Exponential decay of the electrostatic potential above a rocksalt (001) surface

Premises and conventions

The crystal fills the half-space z ≤ 0 and ends in an ideal, unrelaxed (001) plane. Its ions are fixed point charges +q and −q with q > 0. The nearest-neighbour distance is a, half the cubic lattice constant. SI units are used, and ε₀ is the vacuum permittivity. A cation of the top plane lies at the origin, and the x and y axes point along the nearest-neighbour rows. The ions of the top plane then sit at (ma, na, 0) with charges (−1)^(m+n) q, where m and n run over all integers.

There is no external field. The potential φ of each ion plane is taken as periodic in x and y and as vanishing far from that plane on both sides. The potential is sought in the vacuum, z > 0.

1. Fourier components of the charge in one plane

The charge pattern repeats after 2a along x and along y. Its surface charge density can therefore be written as

σ(x,y) = Σ_G σ_G exp[i(G_x x + G_y y)], with G = (π/a)(j, k) and integers j, k.

The square of side 2a holds four ions: +q at (0,0), −q at (a,0), −q at (0,a) and +q at (a,a). Projection onto one plane wave gives

σ_G = [q/(4a²)] [1 − exp(−iπj) − exp(−iπk) + exp(−iπ(j+k))]
= [q/(4a²)] [1 − (−1)^j] [1 − (−1)^k].

Each bracket equals 2 for an odd index and 0 for an even one. Hence

σ_G = q/a² if j and k are both odd, and σ_G = 0 otherwise.

The component G = 0 is absent because the plane is neutral.

2. Potential of one plane

Insert φ = Σ_G φ_G(z) exp[i(G_x x + G_y y)] into Poisson's equation. With G = |G| = (π/a)√(j² + k²), each component obeys

d²φ_G/dz² − G² φ_G = −(σ_G/ε₀) δ(z).

Away from z = 0 the solutions are exp(Gz) and exp(−Gz). The condition that φ vanishes on both sides, together with continuity at z = 0, leaves φ_G = A exp(−G|z|). Integration of the equation across z = 0 fixes the jump of the slope:

φ_G′(0⁺) − φ_G′(0⁻) = −2GA = −σ_G/ε₀.

Thus A = σ_G/(2ε₀G), and

φ_G(z) = [σ_G/(2ε₀G)] exp(−G|z|).

For G = 0 there is no source, so the solution is linear in z, and the condition of vanishing potential makes it zero.

3. Sum over the planes of the half-crystal

The plane number l = 0, 1, 2, … lies at z = −la. In the rocksalt structure a step of length a along z exchanges cations and anions, so plane l carries the charge pattern of the top plane multiplied by (−1)^l. Its distance from a point at height z is z + la. The planes together multiply the top-plane component by

Σ_l (−1)^l exp(−Gla) = 1/[1 + exp(−Ga)].

This is a geometric series with ratio −exp(−Ga), whose magnitude is below 1. For z > 0 the double sum over G and l converges absolutely, because its terms are bounded by exp[−G(z + la)]/G times a constant, while the number of vectors G up to a given length grows as the square of that length. The order of summation is therefore free.

The four vectors (±j, ±k) have equal lengths and equal coefficients. Their plane waves add up to 4 cos(jπx/a) cos(kπy/a). With s = √(j² + k²) and G = πs/a, the full potential is

φ(x,y,z) = [2q/(πε₀a)] Σ_(j,k = 1,3,5,…) cos(jπx/a) cos(kπy/a) exp(−πsz/a) / (s[1 + exp(−πs)]).

4. The leading term

The smallest value of s is √2, reached for j = k = 1. This term is

φ₁(x,y,z) = [√2 q/(πε₀a)] cos(πx/a) cos(πy/a) exp(−√2 πz/a) / [1 + exp(−√2 π)].

Above a surface cation both cosines equal 1, and

φ₁(0,0,z) = [√2 q/(πε₀a)] exp(−√2 πz/a) / [1 + exp(−√2 π)].

The decay length of this potential is a/(√2 π).

That this term leads at large z follows from the remainder. Let ρ(z) = [φ(0,0,z) − φ₁(0,0,z)]/φ₁(0,0,z). Every term of ρ is positive and proportional to exp[−π(s − √2)z/a]. The next value of s after √2 is √10, from the pairs (1,3) and (3,1). For any z ≥ z₀ > 0 it follows that

0 < ρ(z) ≤ ρ(z₀) exp[−π(√10 − √2)(z − z₀)/a].

Hence ρ tends to zero as z grows, and φ₁ is the leading asymptotic form above a cation.

5. Dependence on the site

Because j is odd, replacing x by x + a changes the sign of every term in the full series. The potential above an anion is therefore the negative of the potential above a cation at the same height. On the lines x = a/2 every factor cos(jπ/2) vanishes, so the potential is zero there at every height z > 0. The same holds for y = a/2. These lines include the bridge positions between neighbouring ions and the centres of the squares formed by four ions.

The electrostatic energy of a fixed charge above the surface thus changes sign between cation and anion sites and decays exponentially with height. This is the sense in which the ionic part of the adsorption energy is site-specific and short-ranged under the stated premises.

6. Check against the Coulomb sum

The Fourier result can be recovered from the Coulomb potentials of the ions. At the height va above a cation of a single plane, the potential is [q/(4πε₀a)] S(v), where

S(v) = Σ_(m,n) (−1)^(m+n) / √(m² + n² + v²).

Use 1/r = (2/√π) ∫₀^∞ exp(−r²t²) dt and define the sum over the plane by summing inside the integral:

S(v) = (2/√π) ∫₀^∞ θ(t)² exp(−v²t²) dt, with θ(t) = Σ_m (−1)^m exp(−m²t²).

Poisson's summation formula gives

θ(t) = (√π/t) Σ_(j odd) exp[−π²j²/(4t²)],

where j takes both signs. For positive A and B,

∫₀^∞ t⁻² exp(−A/t² − Bt²) dt = [√π/(2√A)] exp(−2√(AB)).

With A = π²s²/4 and B = v², this yields

S(v) = Σ_(j,k odd) (2/s) exp(−πsv).

Multiplication by q/(4πε₀a) gives the coefficient q/(2πε₀as), which equals σ_G/(2ε₀G) from Section 2.

7. Numerical illustration: a point-charge model of CO above CaO(001)

All parameters of this illustration are assumed, and its results belong to the model. The oxide has ion charges ±2e, with e the elementary charge, and the nearest-neighbour distance a = 0.24 nm. The molecule stands upright above a cation. It is represented by two fixed charges, −δ at its lower end and +δ at its upper end, with δ = 0.02e. The lower end is at z = 0.30 nm, and the ends are b = 0.11 nm apart.

The decay length is a/(√2 π) = 0.0540 nm. The prefactor of the leading term is √2 q/(πε₀a) = 67.9 V. At the lower end z/a = 1.25, and the leading potential is

φ₁(0,0,z) = 0.260 V.

At the upper end it is 0.0339 V. The energy of the two charges in this potential is

U = −δφ₁(0,0,z) + δφ₁(0,0,z+b)
= −δφ₁(0,0,z)[1 − exp(−√2 πb/a)]
= −4.52 meV.

The negative sign means that the fixed surface charges attract the molecule in this orientation. Above an anion, with the same height and orientation, the energy is 4.52 meV. With the molecular axis on one of the lines x = a/2 or y = a/2 it is zero.

Raising the molecule by one distance a multiplies the leading energy by exp(−√2 π) = 0.0118. Above the cation it then amounts to −0.0532 meV.

The terms beyond the leading one can be evaluated for the same model. With j and k up to 9, the series of Section 3 raises the potential at the lower end by 0.095 % of φ₁. The energy from this longer series is −4.52 meV. In units of q/(4πε₀a), the longer series gives the potential at the lower end as 0.021678, and the Coulomb sum over the planes, evaluated through the integral of Section 6, gives 0.021678.

The height z above a surface cation is varied in the figure, which compares φ₁ with the series for j and k up to 9, at fixed ion charges ±2e and a = 0.24 nm. On the logarithmic scale φ₁ is a straight line. The longer series lies above it near the surface and merges with it as z grows.

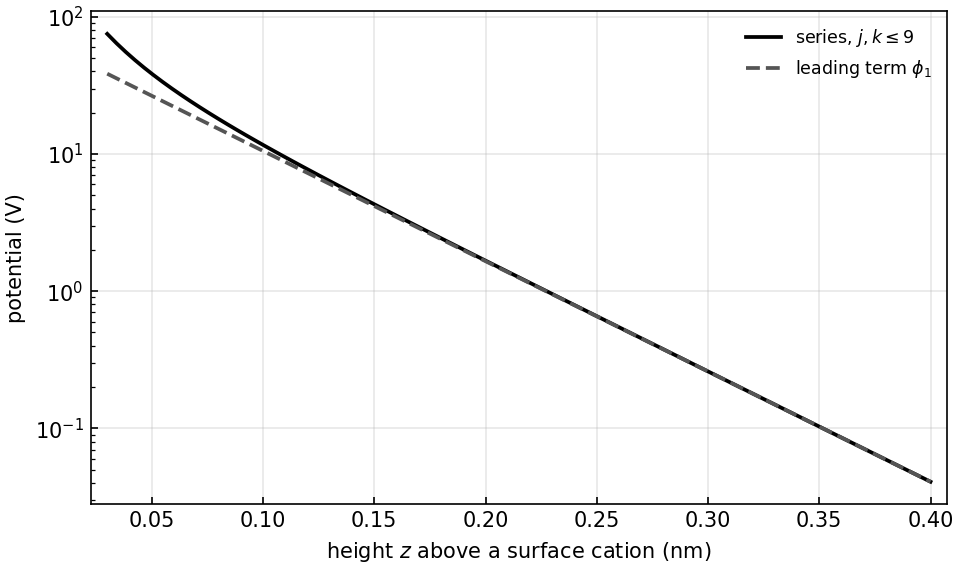

